# Common-gas suppression of a two-gas decomposition

A solid AB decomposes as AB(s) = A(g) + B(g). In the exhaust-line case, AB is NH₄Cl, A is HCl and B is NH₃. The following premises hold throughout:

- The gases are ideal, and A and B take part in no other reaction.
- The solid is pure, and its chemical potential at a given temperature is taken as its standard value.
- The excess is $d = p_A - p_B$, so $d>0$ means that A is in excess and B is the minority gas.
- The constant $K$ is a product of two pressures and has the unit Pa².

## Problem 1: The equilibrium condition

Find the condition on $p_A$ and $p_B$ under which the solid neither grows nor decomposes at temperature $T$. Which way does the reaction run when the condition is not met?

**Solution.** The chemical potential of each gas is $\mu_i = \mu_i^\circ + RT\ln(p_i/p^\circ)$, where $p^\circ$ is the standard pressure. The driving quantity for decomposition is

$$\Delta G = \mu_A + \mu_B - \mu_{AB} = \Delta G^\circ + RT\ln\frac{p_A p_B}{(p^\circ)^2},$$

with $\Delta G^\circ = \mu_A^\circ+\mu_B^\circ-\mu_{AB}^\circ$. Setting $\Delta G = 0$ gives

$$p_A p_B = K, \qquad K = (p^\circ)^2\, e^{-\Delta G^\circ/RT}.$$

Substituting $K$ back gives $\Delta G = RT\ln(p_Ap_B/K)$. If $p_Ap_B<K$, then $\Delta G<0$ and solid that is present decomposes. If $p_Ap_B>K$, then $\Delta G>0$ and the gases combine to form solid.

## Problem 2: The minority pressure at a fixed excess

A vessel with a fixed gas volume $V$ and temperature $T$ holds solid AB and gas A at pressure $d>0$, with no B at the start. Find both pressures at equilibrium and the least amount of solid needed to reach it.

**Solution.** Each mole of solid that decomposes releases one mole of A and one mole of B. At fixed $V$ and $T$ both pressures rise by the same amount, so $p_A-p_B$ keeps its initial value $d$. Inserting $p_A = p_B + d$ into $p_Ap_B=K$ gives

$$p_B^2 + d\,p_B - K = 0.$$

The product of the two roots is $-K<0$, so one root is positive and one is negative. A pressure cannot be negative, which leaves

$$p_B = -\frac d2+\sqrt{\frac{d^2}{4}+K}, \qquad p_A = \frac d2+\sqrt{\frac{d^2}{4}+K}.$$

Since $p_B = K/p_A$, the minority pressure can also be written as

$$p_B = \frac{K}{d/2+\sqrt{d^2/4+K}}.$$

This form avoids the subtraction of two nearly equal numbers when $d$ is much larger than $\sqrt K$.

All of the B in the gas came from the solid. The vessel must therefore hold at least $p_BV/RT$ moles of AB at the start. With less, the solid is used up while $p_Ap_B$ is still below $K$.

## Problem 3: Suppression and its two limits

Show that $p_B$ falls steadily as $d$ grows at fixed $K$. Find its limits for small and large $d$, and the error made by using $K/d$.

**Solution.** Let $S = p_A+p_B = 2\sqrt{d^2/4+K}$. Differentiation at fixed $K$ gives

$$\frac{\partial p_B}{\partial d} = \frac12\left(\frac{d}{S}-1\right) = -\frac{p_B}{S} < 0 .$$

Adding A therefore lowers the equilibrium pressure of B.

**Small excess, $d\ll 2\sqrt K$.** At $d=0$ the pressures are equal, $p_A=p_B=\sqrt K$, and the slope is $-1/2$. To first order,

$$p_B \approx \sqrt K - \frac d2 .$$

**Large positive excess, $d\gg 2\sqrt K$.** The second form of $p_B$ has a denominator that tends to $d$, so

$$p_B \to \frac Kd .$$

The error follows from $p_B=K/p_A$:

$$\frac{K/d}{p_B} = \frac{p_A}{d} = 1+\frac{p_B}{d}.$$

For $d>0$ the estimate $K/d$ is thus too high, by the fraction $p_B/d$. Because $p_B<K/d$, this fraction is less than $K/d^2$.

Where does the minority pressure pass from its zero-excess value to the estimate $K/d$? The plot shows $p_B$ against $d$, both in units of $\sqrt K$, so that one curve holds for every $K$. The two limiting lines cross at $d=\sqrt K$, where the full result lies below both, at 0.618 $\sqrt K$; it approaches the level line towards small $d$ and the falling line towards large $d$.

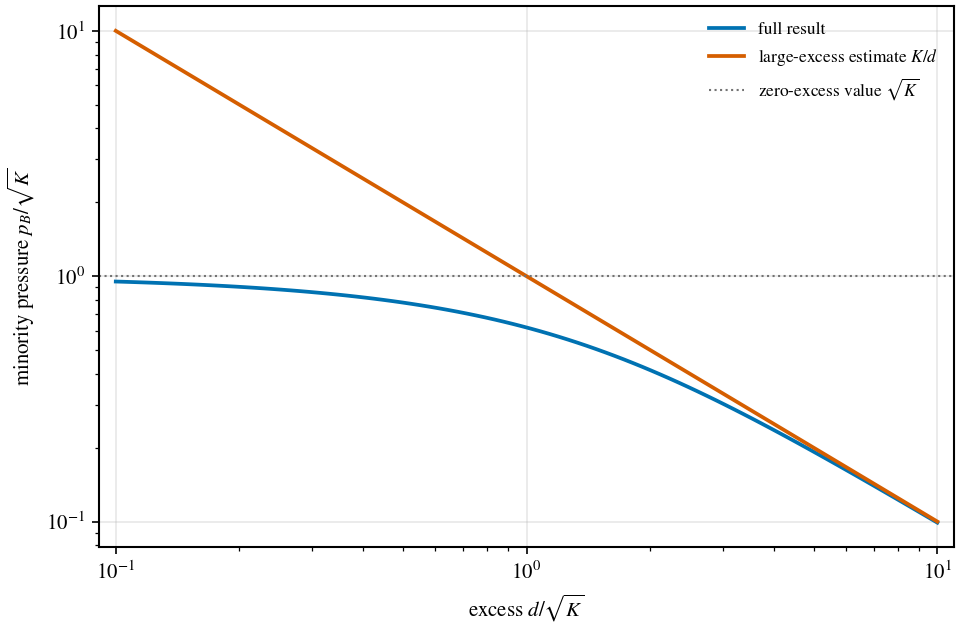

In units of $\sqrt K$ the result depends on one ratio, $d/\sqrt K$:

| $d/\sqrt K$ | $p_B/\sqrt K$ | $(K/d)/p_B$ |
|---|---|---|
| 0.1 | 0.951 | 10.5 |
| 1 | 0.618 | 1.62 |
| 10 | 0.0990 | 1.01 |

## Problem 4: The excess in a flowing line

In an exhaust line the total pressure $P$ is fixed, not the gas volume. An inert carrier I flows with A and B over the solid and leaves in equilibrium with it. The molar flows $\dot n$ define

$$r = \frac{\dot n_A-\dot n_B}{\dot n_I}, \qquad 0\le r<1 .$$

Find the excess $d$ at the outlet in steady flow, for $P>2\sqrt K$.

**Solution.** Decomposition or deposition changes $\dot n_A$ and $\dot n_B$ by equal amounts and leaves $\dot n_I$ unchanged. The ratio $r$ is therefore the same at inlet and outlet. Partial pressures are proportional to molar flows, so at the outlet

$$d = r\,p_I .$$

The total pressure gives $p_I = P - (p_A+p_B) = P-2\sqrt{r^2p_I^2/4+K}$. Isolating the square root and squaring gives

$$(1-r^2)\,p_I^2 - 2P\,p_I + (P-2\sqrt K)(P+2\sqrt K) = 0,$$

$$p_I = \frac{P-Q}{1-r^2}, \qquad Q=\sqrt{r^2P^2+4(1-r^2)K} .$$

The other root, $(P+Q)/(1-r^2)$, exceeds $P$ and is rejected. The retained root is positive, because $P^2-Q^2=(1-r^2)(P-2\sqrt K)(P+2\sqrt K)>0$. It is also below $P$, because $Q>rP\ge r^2P$.

With $d=r\,p_I$ known, the formula of Problem 2 gives $p_B$ at the outlet. The carrier then takes out $p_B/p_I$ moles of B per mole of I.

## Problem 5: NH₄Cl in an exhaust line with excess HCl

Nitrogen, treated as inert, carries HCl and NH₃ into an exhaust section at 400 K and a total pressure of 100 kPa. Per mole of N₂ the inlet gas holds 0.001 mol of HCl and 0.0004 mol of NH₃. The decomposition of the model salt has an assumed $\Delta G^\circ$ of 62 kJ/mol at this temperature, for a standard pressure of 100 kPa. The gas leaves the section in equilibrium with the salt.

1. Does NH₄Cl deposit?
2. What is the NH₃ pressure at the outlet, and what share of the NH₃ has deposited?
3. The NH₃ feed is then shut off, and the deposit is purged at the same $T$ and $P$. How much N₂ removes one mole of salt if the N₂ is clean, and how much if it still carries HCl at the same $r$ as before?

**Solution.**

**Part 1.** Problem 1 gives $K$ = 80.1 Pa², so $\sqrt K$ = 8.95 Pa. Before any salt forms, the partial pressures are 99.9 Pa of HCl and 39.9 Pa of NH₃. Their product is 3990 Pa². This exceeds $K$, so NH₄Cl deposits.

**Part 2.** The flow ratio is $r$ = 6.00 × 10⁻⁴. Problem 4 gives $p_I$ = 99.937 kPa and an excess $d$ = 60.0 Pa. The NH₃ pressure at the outlet is then

$$p_{\mathrm{NH_3}} = -\frac d2+\sqrt{\frac{d^2}{4}+K},$$

which is 1.31 Pa. With no excess it would be $\sqrt K$, so the excess HCl lowers it by a factor of 6.84. The estimate $K/d$ gives 1.34 Pa, too high by 2.2 %.

Per mole of N₂, 1.31 × 10⁻⁵ mol of NH₃ leaves as gas. The rest of the inlet NH₃ has deposited as salt, a share of 96.7 %.

**Part 3.** With no NH₃ in the feed, all NH₃ at the outlet comes from the deposit, one mole per mole of salt. The N₂ needed per mole of salt is therefore $p_I/p_B$.

- **Clean N₂:** here $r=0$, so $p_B=\sqrt K$ and $p_I=P-2\sqrt K$. One mole of salt takes 1.12 × 10⁴ mol of N₂.
- **N₂ with HCl:** the ratio $r$ is that of part 2, and so are the outlet pressures. One mole of salt takes 7.64 × 10⁴ mol of N₂.

In this model line, the HCl left in the purge raises the N₂ demand by a factor of 6.84. The same excess that lowers the NH₃ pressure during deposition also slows the removal of the deposit per mole of purge gas.